# Rayleigh composition drift along a chloride reactor

**Student:** A chloride reactor grows InGaAs from GaCl and InCl. Suppose the deposit takes up gallium in preference to indium. I'd say the inlet gas ratio fixes the solid composition, and that's the end of it.

**Lecturer:** It fixes the composition at the inlet. Further downstream the gas has lost more of one metal than of the other, so the solid grows from a different gas. Let me state the premises, and you can attack them one at a time.

1. The reactor runs in steady state, and position is measured by one coordinate $z$, with $z=0$ at the start of the deposition zone.
2. GaCl and InCl are the only gaseous carriers of the two metals. Neither is added for $z>0$, and each metal leaves the gas only by entering the solid.
3. The gas is uniform over each cross-section and moves as plug flow, without axial diffusion.
4. All solid deposited at a given $z$ has one composition, $\mathrm{In}_{1-x}\mathrm{Ga}_x\mathrm{As}$. Its Ga/In ratio is $B$ times the local GaCl/InCl ratio, with the same positive $B$ at every $z$.

Write $n_{\mathrm{Ga}}(z)$ and $n_{\mathrm{In}}(z)$ for the molar flows of GaCl and InCl through the cross-section at $z$. A subscript 0 marks the value at $z=0$.

**Student:** Premise 4 speaks of a local gas ratio, which is a ratio of concentrations. You've just defined flows.

**Lecturer:** Premise 3 connects them. With gas velocity $u$ and cross-sectional area $A$, each flow is $n_i=c_i u A$. Both species share $u$ and $A$, so

$$r\equiv\frac{n_{\mathrm{Ga}}}{n_{\mathrm{In}}}=\frac{c_{\mathrm{Ga}}}{c_{\mathrm{In}}}.$$

## Can B stay constant?

**Student:** Then I'll attack the constant. Growth releases HCl:

$$4\,\mathrm{GaCl}+\mathrm{As_4}+2\,\mathrm{H_2}\rightarrow 4\,\mathrm{GaAs}+4\,\mathrm{HCl}.$$

The HCl content rises along the reactor. Why should $B$ ignore that?

**Lecturer:** In general, its constancy is a premise. Here is one set of conditions that guarantees it. Let the growing surface be in exchange equilibrium with the gas beside it:

$$\mathrm{GaCl(g)}+\mathrm{InAs(s)}\rightleftharpoons\mathrm{InCl(g)}+\mathrm{GaAs(s)}.$$

For an ideal gas the equilibrium constant is

$$K=\frac{a_{\mathrm{GaAs}}\,p_{\mathrm{InCl}}}{a_{\mathrm{InAs}}\,p_{\mathrm{GaCl}}}.$$

If the solid is an ideal solution, $a_{\mathrm{GaAs}}=x$ and $a_{\mathrm{InAs}}=1-x$. The partial pressures stand in the ratio of the concentrations, so $p_{\mathrm{GaCl}}/p_{\mathrm{InCl}}=r$. Hence

$$\frac{x}{1-x}=K\,r .$$

Thus $B=K$. The partial pressures of HCl, arsenic and hydrogen don't appear in the exchange reaction, so their changes leave $B$ alone. A uniform temperature then makes $K$, and with it $B$, the same at every $z$.

**Student:** And if the solid isn't ideal?

**Lecturer:** Put in activity coefficients, $a_{\mathrm{GaAs}}=\gamma_{\mathrm{GaAs}}x$ and $a_{\mathrm{InAs}}=\gamma_{\mathrm{InAs}}(1-x)$. The same algebra gives

$$B=K\,\frac{\gamma_{\mathrm{InAs}}}{\gamma_{\mathrm{GaAs}}}.$$

Premise 4 then requires this product to stay constant over the stretch considered. The derivation below uses premise 4 itself, whatever the reason for its validity.

## The two balances

**Student:** Fine. But the deposition rate varies with position, and you haven't given me a rate law.

**Lecturer:** Call the unknown rates $j_{\mathrm{Ga}}(z)$ and $j_{\mathrm{In}}(z)$, in moles deposited per unit time and unit reactor length. By premises 1 to 3, whatever the flow loses between $z$ and $z+dz$ is deposited there:

$$\frac{dn_{\mathrm{Ga}}}{dz}=-j_{\mathrm{Ga}},\qquad \frac{dn_{\mathrm{In}}}{dz}=-j_{\mathrm{In}}.$$

The local solid ratio is the ratio of the two rates. Premise 4 therefore reads

$$S\equiv\frac{x}{1-x}=\frac{j_{\mathrm{Ga}}}{j_{\mathrm{In}}}=B\,\frac{n_{\mathrm{Ga}}}{n_{\mathrm{In}}}.$$

Multiply by $j_{\mathrm{In}}$, divide by $n_{\mathrm{Ga}}$, and replace the rates by the flow derivatives:

$$\frac{1}{n_{\mathrm{Ga}}}\frac{dn_{\mathrm{Ga}}}{dz}=B\,\frac{1}{n_{\mathrm{In}}}\frac{dn_{\mathrm{In}}}{dz}.$$

In words, the fractional loss of GaCl in any short slice is $B$ times the fractional loss of InCl.

**Student:** What if there's a stretch where nothing deposits? Then $j_{\mathrm{Ga}}/j_{\mathrm{In}}$ is zero over zero.

**Lecturer:** There both derivatives vanish, and the last equation reads $0=0$. It holds along the whole path, while $S$ has a meaning only where solid forms.

Both flows are positive, so each side is the derivative of a logarithm. Integrate from 0 to $z$ with $B$ constant:

$$\ln\frac{n_{\mathrm{Ga}}}{n_{\mathrm{Ga},0}}=B\,\ln\frac{n_{\mathrm{In}}}{n_{\mathrm{In},0}}.$$

Divide by $B$ and exponentiate:

$$\boxed{\frac{n_{\mathrm{In}}}{n_{\mathrm{In},0}}=\left(\frac{n_{\mathrm{Ga}}}{n_{\mathrm{Ga},0}}\right)^{1/B}}$$

**Student:** I'd have guessed the exponent $B$. Convince me it isn't upside down.

**Lecturer:** Let $g=n_{\mathrm{Ga}}/n_{\mathrm{Ga},0}$ be the fraction of GaCl remaining, with $0<g<1$. For $B>1$ the gas loses gallium at the larger fractional rate, so the remaining indium fraction must exceed $g$. Indeed $g^{1/B}>g$, whereas $g^B<g$ would say the opposite.

**Student:** And the rate law really has dropped out? Try a rate coefficient that changes with position.

**Lecturer:** Take $j_{\mathrm{Ga}}=k(z)\,n_{\mathrm{Ga}}$. Premise 4 then demands $j_{\mathrm{In}}=k(z)\,n_{\mathrm{In}}/B$. The balances integrate to

$$g=\exp\!\left(-\int_0^z k\,dz'\right),\qquad \frac{n_{\mathrm{In}}}{n_{\mathrm{In},0}}=\exp\!\left(-\frac1B\int_0^z k\,dz'\right)=g^{1/B}.$$

The function $k(z)$ decides where a given depletion is reached. It doesn't change the relation between the two flows.

## The local solid ratio

**Student:** Now the solid. I'd take the gallium lost so far, divide by the indium lost so far, and call that the composition.

**Lecturer:** That is the composition of everything deposited between the inlet and $z$. The layer growing at $z$ has the local ratio $S=B\,n_{\mathrm{Ga}}/n_{\mathrm{In}}$. Insert $n_{\mathrm{Ga}}=n_{\mathrm{Ga},0}\,g$ and $n_{\mathrm{In}}=n_{\mathrm{In},0}\,g^{1/B}$:

$$\boxed{S=B\,\frac{n_{\mathrm{Ga},0}}{n_{\mathrm{In},0}}\left(\frac{n_{\mathrm{Ga}}}{n_{\mathrm{Ga},0}}\right)^{1-1/B}}$$

Your accumulated ratio follows from the same flows:

$$\bar S=\frac{n_{\mathrm{Ga},0}-n_{\mathrm{Ga}}}{n_{\mathrm{In},0}-n_{\mathrm{In}}}=\frac{n_{\mathrm{Ga},0}}{n_{\mathrm{In},0}}\,\frac{1-g}{1-g^{1/B}}.$$

As $g\to1$, the last fraction tends to $B$, because $1-g^{1/B}$ approaches $(1-g)/B$. Both ratios therefore start from the same inlet value,

$$S_0=B\,\frac{n_{\mathrm{Ga},0}}{n_{\mathrm{In},0}},$$

and the local one can be written $S=S_0\,g^{1-1/B}$.

**Student:** Which way does it drift?

**Lecturer:** Read the exponent, remembering that $g$ falls downstream.

- For $B>1$ the exponent is positive, so $S$ falls and the solid becomes richer in indium.
- For $B=1$ the exponent is zero, and the composition stays put.
- For $B<1$ the exponent is negative, so $S$ rises and the solid becomes richer in gallium.

## Near the inlet

**Student:** I measure $x$, not $S$. Can I have the drift in $x$ for a small depletion?

**Lecturer:** Let $f=1-g$ be the gallium depletion. Solving $S=x/(1-x)$ for $x$ gives $x=S/(1+S)$, and therefore

$$dx=\frac{dS}{(1+S)^2}=x(1-x)\,d\ln S .$$

From $\ln S=\ln S_0+(1-1/B)\ln(1-f)$ we get

$$\frac{d\ln S}{df}=-\frac{1-1/B}{1-f}.$$

At $f=0$ the two combine to

$$\left.\frac{dx}{df}\right|_{0}=-\left(1-\frac1B\right)x_0(1-x_0),$$

so to first order in $f$

$$x-x_0\approx-\left(1-\frac1B\right)x_0(1-x_0)\,f .$$

## Numbers for InGaAs

**Student:** Let's have the case of 5 percent gallium depletion. Surely the solid ratio then drops by 5 percent too?

**Lecturer:** It would if the indium flow stayed fixed. Indium is lost as well, and that offsets part of the drop. Let the inlet solid have $x_0=$ 0.47, and take an assumed $B=$ 8. The results belong to this model.

The inlet solid ratio is $S_0=x_0/(1-x_0)=$ 0.8868. The inlet gas ratio that produces it is $S_0/B=$ 0.1108. With $g=1-f=$ 0.95, the remaining indium fraction is $g^{1/B}=$ 0.9936, an indium depletion of 0.64 percent. The boxed formula for $S$ then gives the last column.

| Quantity | Inlet | At 5 percent Ga depletion |
|---|---|---|
| GaCl/InCl flow ratio | 0.1108 | 0.1060 |
| Local solid ratio $S$ | 0.8868 | 0.8479 |
| Local gallium fraction $x$ | 0.4700 | 0.4588 |

The solid ratio has dropped by 4.39 percent, less than the gallium depletion. The gallium fraction has fallen by 0.0112; the first-order formula gives a fall of 0.0109.

**Student:** And my accumulated composition?

**Lecturer:** It is $\bar x=\bar S/(1+\bar S)=$ 0.4644, between the inlet value and the local value. The early deposit, richer in gallium, is still counted in it.

The gallium fraction of the solid is plotted here against the gallium depletion $f$, for the layer growing at $z$ and for everything deposited up to there, with $x_0=$ 0.47 and $B=$ 8 held fixed. Both curves fall from close to the inlet value, and the local one lies below the accumulated one throughout.

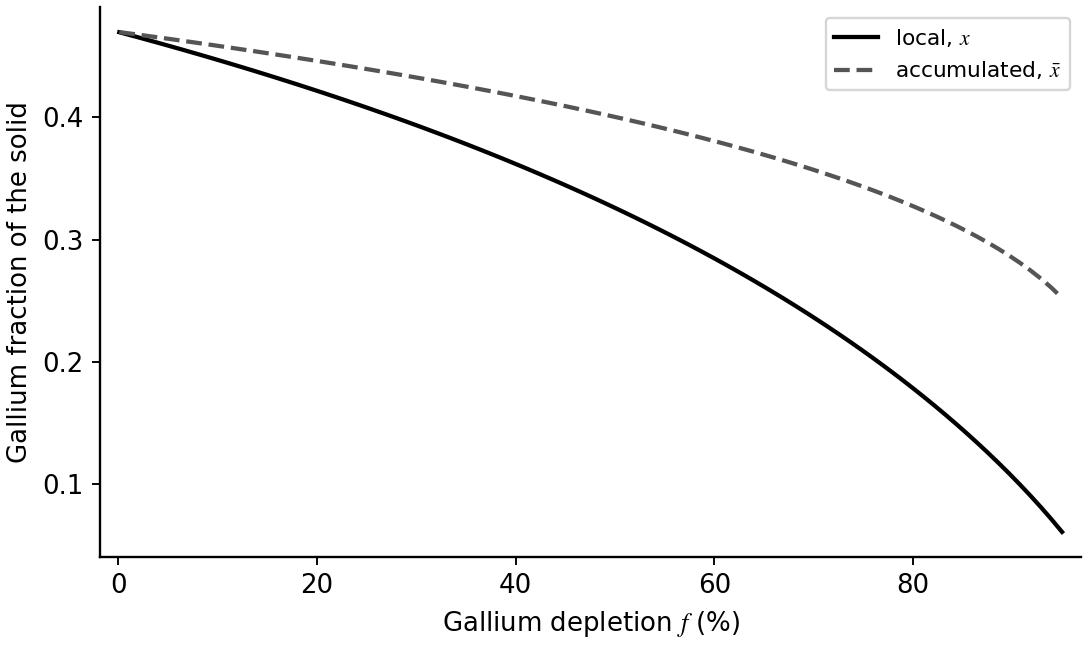

**Student:** Last objection. You assumed $B$. What survives if I know merely that $B>1$?

**Lecturer:** A bound. For $B>1$ the exponent $1-1/B$ lies between 0 and 1, so $S_0\,g<S<S_0$. With the same inlet solid and the same depletion, $x$ must lie between 0.4572 and 0.4700. Under the four premises, the gallium fraction therefore falls by less than 0.0128, whatever value above 1 the constant $B$ has.